PLANAR MULLINS–SEKERKA DISPERSION FOR A PURE MELT

STATEMENT

A flat front between a pure solid and its own melt moves at constant speed V. A small sinusoidal ripple of wavenumber q > 0 is placed on it. In the quasi-static limit, with local equilibrium at the front, the ripple amplitude varies as exp(st) with

(1)  s = −(q/L) [KₛGₛ + KₗGₗ + (Kₛ + Kₗ) C q²],  C = γTₘ/L.

Write W = KₛGₛ + KₗGₗ for the conductivity-weighted sum of the gradients.

• If W ≥ 0, every ripple decays.
• If W < 0, ripples with 0 < q < q₀ grow and those with q > q₀ decay, where

(2)  q₀ = √( −W / [(Kₛ + Kₗ) C] ),  λ₀ = 2π/q₀.

• If W < 0, the fastest growth occurs at qₘ = q₀/√3, that is at the wavelength

(3)  λₘ = √3 λ₀,  with rate sₘ = 2q₀(−W)/(3√3 L).

SYMBOLS AND CONVENTIONS

The z axis points from the solid into the melt, and the x axis lies along the wavevector of the ripple. Coordinates move with the flat front, which sits at z = 0. The rippled front is z = ζ(x,t), with solid below and melt above. V is positive when the solid grows.

Kₛ and Kₗ are the thermal conductivities of solid and melt. Gₛ and Gₗ are the values of dT/dz on the two sides of the flat front, so a positive gradient means that temperature rises towards the melt. L is the latent heat per unit volume, γ the isotropic interfacial energy per unit area, and Tₘ the melting temperature of a flat front. The capillary constant C has the unit K m.

The curvature κ is positive where the solid bulges into the melt:

κ = −ζ″/(1 + ζ′²)^(3/2),

where a prime means ∂/∂x.

THE PREMISES AS EQUATIONS

Heat conduction. In the moving frame each phase obeys c(∂T/∂t − V ∂T/∂z) = K∇²T, with c the heat capacity per unit volume. The quasi-static limit drops the left side:

(4)  ∇²T = 0 in each phase.

Local equilibrium. The temperature is continuous at the front and obeys the Gibbs–Thomson relation:

(5)  Tₛ = Tₗ = Tₘ − Cκ at z = ζ.

Heat balance. Latent heat released at the front is carried away by conduction. Let N = ∂/∂z − ζ′ ∂/∂x. This is the derivative along the normal into the melt, multiplied by the front length per unit x. The Stefan condition then reads

(6)  L(V + ∂ζ/∂t) = Kₛ N Tₛ − Kₗ N Tₗ at z = ζ.

For the flat front, (4) and (5) are satisfied by Tₛ = Tₘ + Gₛz and Tₗ = Tₘ + Gₗz, and (6) gives

(7)  LV = KₛGₛ − KₗGₗ.

The flat-front balance contains the difference of the two conductive fluxes, while the stability criterion contains their sum. Eliminating KₛGₛ gives

(8)  W = LV + 2KₗGₗ.

A growing front (V > 0) with Gₗ ≥ 0 therefore has W > 0 and is stable at every wavelength. A growing front is unstable when −2KₗGₗ > LV, which requires a melt that becomes colder away from the front.

A MODEL SEMICONDUCTOR FRONT

Consider a model elemental semiconductor growing into an undercooled melt. The melt gradient is Gₗ = −5000 K/m and the solid gradient is Gₛ = 2000 K/m. The material parameters are assumed round values: Kₛ = 15 W/(m K), Kₗ = 40 W/(m K), L = 2.5 × 10⁹ J/m³, γ = 0.2 J/m² and Tₘ = 1200 K. The results below belong to this model.

The flat front advances at V = 92 µm/s by (7). The weighted sum is W = −1.70 × 10⁵ W/m², which is negative, so the front is unstable. The capillary constant is C = 9.60 × 10⁻⁸ K m. Equations (2) and (3) then give

cutoff wavelength λ₀ = 35.0 µm
fastest wavelength λₘ = 60.7 µm
largest growth rate sₘ = 4.70 s⁻¹

The amplitude at λₘ grows by a factor e in 0.213 s. During that time the flat front advances by 19.6 µm.

Growth rates at other wavelengths follow from (1):

λ = 20 µm: s = −44.1 s⁻¹
λ = 100 µm: s = 3.75 s⁻¹
λ = 500 µm: s = 0.850 s⁻¹

The first of these ripples is shorter than λ₀ and decays. The other two are longer than λₘ and grow more slowly than the fastest one.

The growth rate s from (1) is plotted against the wavelength λ for the model front, with Gₛ = 2000 K/m, Gₗ = −5000 K/m and the material parameters above held fixed. It rises steeply through zero at λ₀, reaches its maximum at λₘ and falls off more gradually towards longer wavelengths.

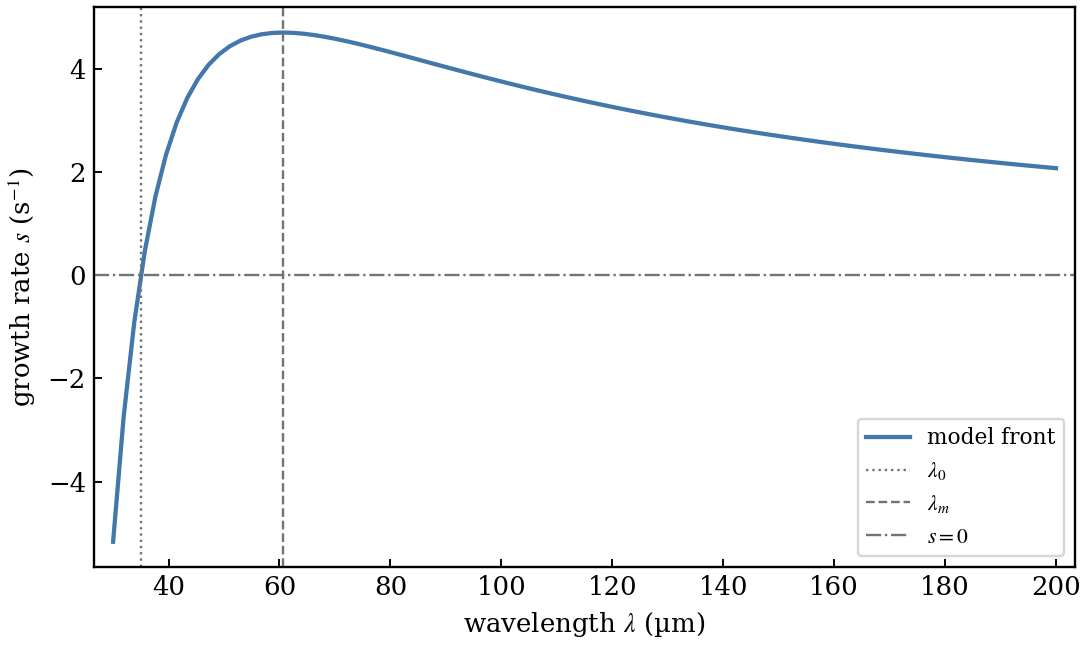

With the melt gradient held fixed, W reaches zero when Gₛ = −KₗGₗ/Kₛ = 1.33 × 10⁴ K/m. At this solid gradient, or a larger one, every ripple on the model front decays. By (7) the corresponding speed is 160 µm/s: the stabilising solid gradient also makes the front grow faster.

FIRST DERIVATION: MATCHING NORMAL MODES

This route constructs the temperature field of one ripple and inserts it into the front conditions.

Step 1. The fields. Let ζ = ε cos qx, where ε depends on time and qε is small. Add to each flat-front field a correction proportional to cos qx. If the correction is f(z) cos qx, equation (4) gives f″(z) = q²f, so f is a combination of exp(qz) and exp(−qz). The correction must vanish far from the front, which selects one exponential in each phase:

Tₗ = Tₘ + Gₗz + Aₗ exp(−qz) cos qx,
Tₛ = Tₘ + Gₛz + Aₛ exp(+qz) cos qx.

The amplitudes Aₗ and Aₛ are of first order in ε.

Step 2. The front temperature. At z = ζ the linear part of the melt field contributes Gₗε cos qx. In the correction, exp(−qζ) may be replaced by 1, because the difference multiplies Aₗ and is of second order. The denominator of κ differs from 1 by a term of second order, so to first order κ = −ζ″ = q²ε cos qx. Condition (5) becomes

Gₗε + Aₗ = −Cq²ε,

and the solid gives the same equation with its own gradient. Hence

(9)  Aₗ = −(Gₗ + Cq²)ε,  Aₛ = −(Gₛ + Cq²)ε.

Step 3. The heat fluxes. In N T the product ζ′ ∂T/∂x is of second order, since each factor is of first order. To first order,

N Tₗ = Gₗ − qAₗ cos qx,
N Tₛ = Gₛ + qAₛ cos qx.

The signs differ because the correction decays upwards in the melt and downwards in the solid.

Step 4. The front speed. Insert these fluxes into (6) and subtract the flat-front balance (7):

L (dε/dt) cos qx = q(KₛAₛ + KₗAₗ) cos qx.

With (9) this becomes

dε/dt = −(q/L)[Kₛ(Gₛ + Cq²) + Kₗ(Gₗ + Cq²)] ε.

The coefficient of ε is constant in time, so ε varies as exp(st) with s given by (1).

Step 5. Cutoff and fastest wavelength. For W ≥ 0 the bracket in (1) is positive at every q > 0, so s < 0. For W < 0 it vanishes at the q₀ of (2), is negative below q₀ and positive above. Differentiate (1):

ds/dq = −(1/L)[W + 3(Kₛ + Kₗ)Cq²].

The derivative is positive at small q and changes sign once, at q² = −W/[3(Kₛ + Kₗ)C] = q₀²/3. This point is the maximum. Since wavelength is 2π/q, λₘ = √3 λ₀. At the maximum the bracket in (1) equals W + (−W)/3 = 2W/3, and multiplication by −qₘ/L gives the rate in (3).

The amplitudes in (9) show how each phase acts. When Gₗ < −Cq², Aₗ is positive. The melt correction then carries additional heat away from a crest, which favours its growth. A positive Gₛ makes Aₛ negative, so the solid correction reduces the heat removed from the crest and opposes its growth. Capillarity lowers the temperature of the crest and contributes a negative term to both amplitudes.

SECOND DERIVATION: GREEN'S IDENTITY AND PROJECTION

This route obtains the required fluxes without constructing the temperature field. The front may have any smooth shape of period λ = 2π/q, provided that ζ and its derivatives are small quantities of first order.

Step 1. Excess fields. In each phase define the excess over the linear profile:

uₗ = Tₗ − Tₘ − Gₗz,  uₛ = Tₛ − Tₘ − Gₛz.

Both are harmonic by (4), have period λ in x, and are taken to be bounded with bounded gradients. Condition (5) gives their values on the front, to first order:

(10)  uₗ = −Gₗζ + Cζ″,  uₛ = −Gₛζ + Cζ″.

For this small, smooth front the excess fields and their gradients are of first order.

Since N z = 1, we have N Tₗ = Gₗ + N uₗ and N Tₛ = Gₛ + N uₛ. Subtracting (7) from (6) therefore leaves, without expansion,

(11)  L ∂ζ/∂t = Kₛ N uₛ − Kₗ N uₗ at z = ζ.

Step 2. Green's identity in the melt. Choose the harmonic test function φ = exp(−qz) cos qx. Apply Green's second identity to φ and uₗ over one period, between the front and a plane z = Z. The side contributions cancel by periodicity. On the plane, φ and its gradient are proportional to exp(−qZ), while uₗ and its gradient are bounded, so that contribution vanishes as Z → ∞. The front contribution must then vanish by itself:

(12)  ∫ (φ N uₗ − uₗ N φ) dx = 0,

where the integral runs over one period and the integrand is evaluated at z = ζ. This identity holds for a finite ripple as well as a small one.

Now expand for a small ripple. On the front φ = cos qx and N φ = −q cos qx, each with an error of first order. These errors multiply uₗ or N uₗ, which are already of first order. To first order (12) becomes

∫ (N uₗ + q uₗ) cos qx dx = 0.

Define the projection ⟨f⟩ = (2/λ) ∫ f cos qx dx over one period. Then

(13)  ⟨N uₗ⟩ = −q⟨uₗ⟩.

Step 3. Green's identity in the solid. Use the test function exp(+qz) cos qx, which vanishes deep in the solid. The same argument gives

(14)  ⟨N uₛ⟩ = +q⟨uₛ⟩.

Step 4. The amplitude equation. Let a(t) = ⟨ζ⟩, the Fourier amplitude of the front at wavenumber q. Project (11) and use (13) and (14):

L da/dt = q(Kₛ⟨uₛ⟩ + Kₗ⟨uₗ⟩).

Two integrations by parts, whose end terms cancel by periodicity, give ⟨ζ″⟩ = −q²a. From (10),

⟨uₗ⟩ = −(Gₗ + Cq²)a,  ⟨uₛ⟩ = −(Gₛ + Cq²)a.

Therefore da/dt = sa, with s exactly as in (1). No other Fourier amplitude enters this equation. The sine amplitude obeys it too, as a shift of the origin by λ/4 shows. Applied at the wavenumbers 2q, 3q and so on, the argument gives each harmonic its own rate.

Step 5. Cutoff and fastest wavelength by an inequality. For W ≥ 0 the two gradient terms in the bracket of (1) have a non-negative sum and the capillary term is positive, so s < 0. For W < 0 set y = q/q₀. Equation (1) becomes

(15)  s = [q₀(−W)/L] y(1 − y²).

The sign changes at y = 1, which is the cutoff. For 0 < y < 1 consider the three positive numbers 2y², 1 − y² and 1 − y². Their sum is 2, so the inequality between arithmetic and geometric means gives

2y²(1 − y²)² ≤ (2/3)³ = 8/27.

Taking the square root after division by 2,

y(1 − y²) ≤ 2/(3√3).

Equality holds when the three numbers are equal: 2y² = 1 − y², or y = 1/√3. This is the maximum, and both parts of (3) follow without differentiation.

WHAT EACH ROUTE ASSUMES

Premises shared by both routes. The melt is pure and at rest, solid and melt have equal density, and heat moves within them by conduction. Conductivities are constant in each phase, and γ is isotropic. The front has no kinetic undercooling. Heat conduction is quasi-static, and both phases are deep compared with 1/q. Terms of second order in the ripple are dropped.

Premises of the first route. The front is a single cosine, and its correction fields are separated products that vanish far away. The amplitudes are found from conditions imposed at each point of the front.

Premises of the second route. The front is smooth and periodic, but need not be a single cosine. The excess fields are bounded, and their form is not specified. The calculation uses integral identities and yields the equation for one Fourier amplitude at a time.

THE QUASI-STATIC PREMISE TESTED

The dropped left side of the heat equation can be restored. Let D = K/c in each phase and let the flat front be steady. Its profile near the front obeys d²T/dz² = −(V/D) dT/dz, so its second derivative at the front is −VG/D. The ripple corrections now decay as exp(−pₗz) in the melt and exp(+pₛz) in the solid. Inserting them with the time factor exp(st) into the heat equation gives

pₗ = V/(2Dₗ) + √(q² + s/Dₗ + V²/(4Dₗ²)),
pₛ = −V/(2Dₛ) + √(q² + s/Dₛ + V²/(4Dₛ²)).

The amplitudes (9) are unchanged, because they follow from the front temperature and slope. The first-order heat balance gains the curvature of the flat-front profile:

(16)  Ls = −Kₛ[(pₛ + V/Dₛ)Gₛ + pₛCq²] − Kₗ[(pₗ − V/Dₗ)Gₗ + pₗCq²].

When V/(Dq) and s/(Dq²) tend to zero in both phases, pₛ/q and pₗ/q tend to 1 and (16) reduces to (1). These two ratios are therefore the measure of the quasi-static premise.

For the model front, take an assumed heat capacity c = 2 × 10⁶ J/(m³ K) in both phases. At qₘ the ratio V/(Dq) is 1.2 × 10⁻⁴ in the solid and 4.4 × 10⁻⁵ in the melt. The ratio s/(Dq²) is 5.8 × 10⁻⁵ in the solid and 2.2 × 10⁻⁵ in the melt. Solving (16) for s at the same wavenumber gives a rate that differs from sₘ by the fraction 5.1 × 10⁻⁵.